# Burning velocity of a lean hydrogen-air flame at large Zeldovich number

## Problem

A lean hydrogen-air mixture fills the exhaust duct of an epitaxy reactor. A planar flame moves into it. Derive the laminar burning velocity $S_L$, the speed of the flame relative to the fresh gas, for a one-step reaction with large activation energy. Then evaluate it for a model mixture and find the motion of the flame in a duct stream.

## Premises and conventions

1. The flame is planar, steady and adiabatic. Radiation is left out of the model.
2. The density $\rho$, heat capacity $c_p$, thermal diffusivity $\alpha$ and reactant diffusivity $D$ are constant. The Lewis number is $Le=\alpha/D$.
3. Hydrogen is the deficient reactant, with mass fraction $Y$. One irreversible step consumes it at the mass rate $\rho BY e^{-E/(RT)}$ per volume, with constant frequency factor $B$ and molar activation energy $E$. The step releases heat $q$ per mass of hydrogen.
4. The rate is set to zero below a fixed cut-off temperature between the fresh temperature $T_u$ and the burned temperature $T_b$. The fresh gas therefore does not react before the flame arrives, and a steady flame can be sought.
5. The Zeldovich number
$$Ze=\frac{E(T_b-T_u)}{RT_b^2}$$
tends to infinity, while $Le$ and $\gamma=(T_b-T_u)/T_b$ stay fixed. The reactant is consumed in one thin layer, and the leading order of a matched expansion is sought.

The coordinate $x$ is attached to the flame. Fresh gas enters from $x=-\infty$ and flows towards positive $x$ at speed $S_L$.

## Solution

### Step 1. Balances and burned temperature

The energy and hydrogen balances, divided by $\rho c_p$ and $\rho$, are
$$S_L\frac{dT}{dx}=\alpha\frac{d^2T}{dx^2}+\frac{q}{c_p}BYe^{-E/(RT)},$$
$$S_L\frac{dY}{dx}=D\frac{d^2Y}{dx^2}-BYe^{-E/(RT)}.$$

Far upstream $T=T_u$ and $Y=Y_u$. Far downstream $T=T_b$ and $Y=0$. All gradients vanish at both ends.

Multiply the second balance by $q/c_p$ and add it to the first. The reaction terms cancel. Integration over all $x$ removes the diffusion terms, because the end gradients vanish, and leaves
$$T_b=T_u+\frac{qY_u}{c_p}.$$
This holds for any $Le$ under the stated premises.

### Step 2. Scaled equations

Define
$$\theta=\frac{T-T_u}{T_b-T_u},\qquad y=\frac{Y}{Y_u},\qquad \xi=\frac{S_Lx}{\alpha}.$$

Since $T=T_b[1-\gamma(1-\theta)]$, the exponent can be written as
$$-\frac{E}{RT}=-\frac{E}{RT_b}-\frac{Ze(1-\theta)}{1-\gamma(1-\theta)}.$$

With primes for $d/d\xi$, the balances become
$$\theta'=\theta''+\omega,\qquad y'=\frac{y''}{Le}-\omega,$$
$$\omega=\Lambda y\exp\left[-\frac{Ze(1-\theta)}{1-\gamma(1-\theta)}\right],\qquad \Lambda=\frac{\alpha B e^{-E/(RT_b)}}{S_L^2}.$$
Below the cut-off, $\omega=0$. The unknown burning velocity is now contained in the number $\Lambda$.

Adding the two balances and integrating from the fresh side, where $\theta+y=1$ and the gradients vanish, gives
$$\theta+y-1=\theta'+\frac{y'}{Le}.\tag{1}$$

### Step 3. Regions outside the reaction layer

Place the thin layer at $\xi=0$ and seek a solution with $\Lambda$ of order $Ze^2$. Step 4 confirms this order.

**Fresh side, $\xi<0$.** At any fixed $\theta<1$, the denominator in the exponent lies between 0 and 1. The exponential factor is therefore at most $e^{-Ze(1-\theta)}$. Its product with $Ze^2$ tends to zero, so $\omega$ drops out:
$$\theta''=\theta',\qquad y''=Le\,y'.$$

**Burned side, $\xi>0$.** The reactant has been consumed, so $y=0$. Equation (1) reduces to $\theta'=\theta-1$, whose solution is $\theta=1+Ce^{\xi}$. Boundedness requires $C=0$, hence $\theta=1$.

The layer has a thickness of order $1/Ze$ and the gradients in it are of order one. Thus $\theta$ and $y$ change across it by amounts of order $1/Ze$, and both are continuous at leading order. With the upstream conditions, the fresh-side solutions are
$$\theta=e^{\xi},\qquad y=1-e^{Le\,\xi}\qquad(\xi<0).$$
Next to the layer they behave as
$$\theta\simeq1+\xi,\qquad y\simeq-Le\,\xi.\tag{2}$$

### Step 4. Reaction layer

Stretch the variables:
$$\xi=\frac{\zeta}{Ze},\qquad \theta=1-\frac{\Theta}{Ze},\qquad y=\frac{\Phi}{Ze}.$$

In equation (1) the left side is of order $1/Ze$, while the gradients on the right are of order one. At leading order,
$$-\frac{d\Theta}{d\zeta}+\frac{1}{Le}\frac{d\Phi}{d\zeta}=0.$$
Both $\Theta$ and $\Phi$ vanish on the burned side, so
$$\Phi=Le\,\Theta.$$
In the original scaled variables this is $y=Le(1-\theta)$. It brings the Lewis number into the reaction rate.

The energy balance in stretched variables reads
$$-\frac{d\Theta}{d\zeta}=-Ze\frac{d^2\Theta}{d\zeta^2}+\frac{\Lambda}{Ze}\Phi\exp\left[-\frac{\Theta}{1-\gamma\Theta/Ze}\right].$$
Divide by $Ze$ and let $Ze\to\infty$ with $\Lambda/Ze^2$ fixed. The convective term on the left vanishes and the exponent tends to $-\Theta$:
$$\frac{d^2\Theta}{d\zeta^2}=K\Theta e^{-\Theta},\qquad K=\frac{Le\,\Lambda}{Ze^2}.$$

Multiply by $d\Theta/d\zeta$ and integrate from the burned side, where $\Theta=0$ and $d\Theta/d\zeta=0$:
$$\frac12\left(\frac{d\Theta}{d\zeta}\right)^2=K\int_0^\Theta s e^{-s}\,ds=K\left[1-(1+\Theta)e^{-\Theta}\right].\tag{3}$$

On the fresh side of the layer $\Theta\to\infty$, and the bracket tends to 1. The first relation in (2) becomes $\theta\simeq1+\zeta/Ze$, which requires $d\Theta/d\zeta\to-1$. Equation (3) then gives
$$\frac12=K,\qquad\text{so}\qquad \Lambda=\frac{Ze^2}{2Le}.$$
This has the order assumed in Step 3. The reactant gradient also matches: $\Phi=Le\,\Theta$ gives $d\Phi/d\zeta\to-Le$, in agreement with the second relation in (2).

With $K=1/2$, equation (3) gives the layer profile
$$\frac{d\Theta}{d\zeta}=-\sqrt{1-(1+\Theta)e^{-\Theta}}.$$
For small $\Theta$ the right side is $-\Theta/\sqrt2$ at leading order. The profile therefore decays exponentially towards the burned gas, as the boundary condition demands.

### Step 5. Burning velocity

Insert the definition of $\Lambda$ and solve for $S_L^2$:
$$\boxed{S_L^2=\frac{2\alpha\,Le\,B}{Ze^2}\exp\left(-\frac{E}{RT_b}\right)}$$

This is the leading-order Zeldovich-Frank-Kamenetskii result for the stated premises. At fixed $\alpha$, $B$, $E$, $T_u$ and $T_b$, the velocity is proportional to $\sqrt{Le}$, because the reactant level in the layer is proportional to $Le$.

### Step 6. Check by the reactant balance

Integrating the hydrogen balance over all $x$ shows that the inflow equals the total consumption:
$$S_L=\int_{-\infty}^{\infty}B\,y\,e^{-E/(RT)}\,dx.$$

In the layer, $dx=\alpha\,d\zeta/(S_LZe)$ and $y=Le\,\Theta/Ze$. Changing the variable from $\zeta$ to $\Theta$ with the layer profile gives
$$S_L=\frac{\alpha\,Le\,B e^{-E/(RT_b)}}{S_LZe^2}\int_0^\infty\frac{\Theta e^{-\Theta}\,d\Theta}{\sqrt{1-(1+\Theta)e^{-\Theta}}}.$$
The numerator is the derivative of the expression under the root. The integral is therefore
$$\left[2\sqrt{1-(1+\Theta)e^{-\Theta}}\right]_0^\infty=2,$$
and the boxed result follows again, including its factor 2.

## Numerical illustration: epitaxy exhaust

The fresh gas temperature and the duct stream speed are given. The other inputs are assumed parameters of a model lean hydrogen-air mixture.

| Quantity | Value | Status |
|---|---:|---|
| Fresh gas temperature $T_u$ | 300 K | given |
| Duct stream speed $U$ | 2 m/s | given |
| Temperature rise $qY_u/c_p$ | 1100 K | assumed |
| Activation energy $E$ | 120 kJ/mol | assumed |
| Frequency factor $B$ | 2 × 10⁹ s⁻¹ | assumed |
| Thermal diffusivity $\alpha$ | 10⁻⁴ m²/s | assumed |
| Hydrogen diffusivity $D$ | 2.5 × 10⁻⁴ m²/s | assumed |

**Burned temperature.** $T_b=T_u+qY_u/c_p$ gives 1400 K.

**Dimensionless groups.** $Le=\alpha/D$ gives 0.400, and $Ze=E(T_b-T_u)/(RT_b^2)$ gives 8.10.

**Rate coefficient at the burned temperature.** $Be^{-E/(RT_b)}$ gives 6.67 × 10⁴ s⁻¹.

**Burning velocity.** The boxed formula, evaluated at this finite $Ze$, gives

$S_L=$ **0.285 m/s**.

**Motion in the duct.** Let the stream be uniform, with the planar flame normal to it and the fresh gas upstream. The flame advances against the stream at $S_L$ relative to the gas, so its velocity in the duct frame is $U-S_L$, counted positive downstream. This gives 1.71 m/s. Since $U>S_L$, the stream carries the model flame downstream.

Step 5 gives the burning velocity $S_L$, plotted here against the temperature rise $qY_u/c_p$ for the model mixture with $Le=$ 0.400 and for a lower hydrogen diffusivity that makes $Le=1$; $T_u$, $E$, $B$ and $\alpha$ are held at the values in the table. The velocity climbs steeply with the temperature rise, and the curve for $Le=1$ lies above the other by a constant factor on the logarithmic axis. Both curves stay below the stream speed $U=$ 2 m/s, so the flame is carried downstream over the whole range shown.

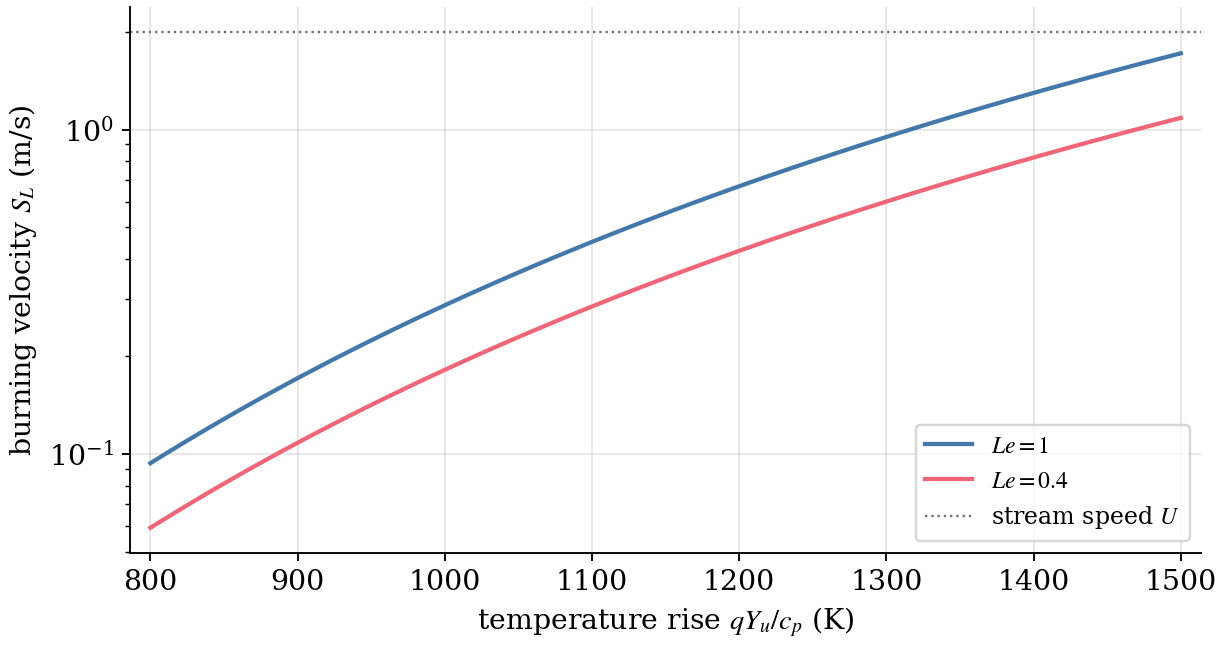

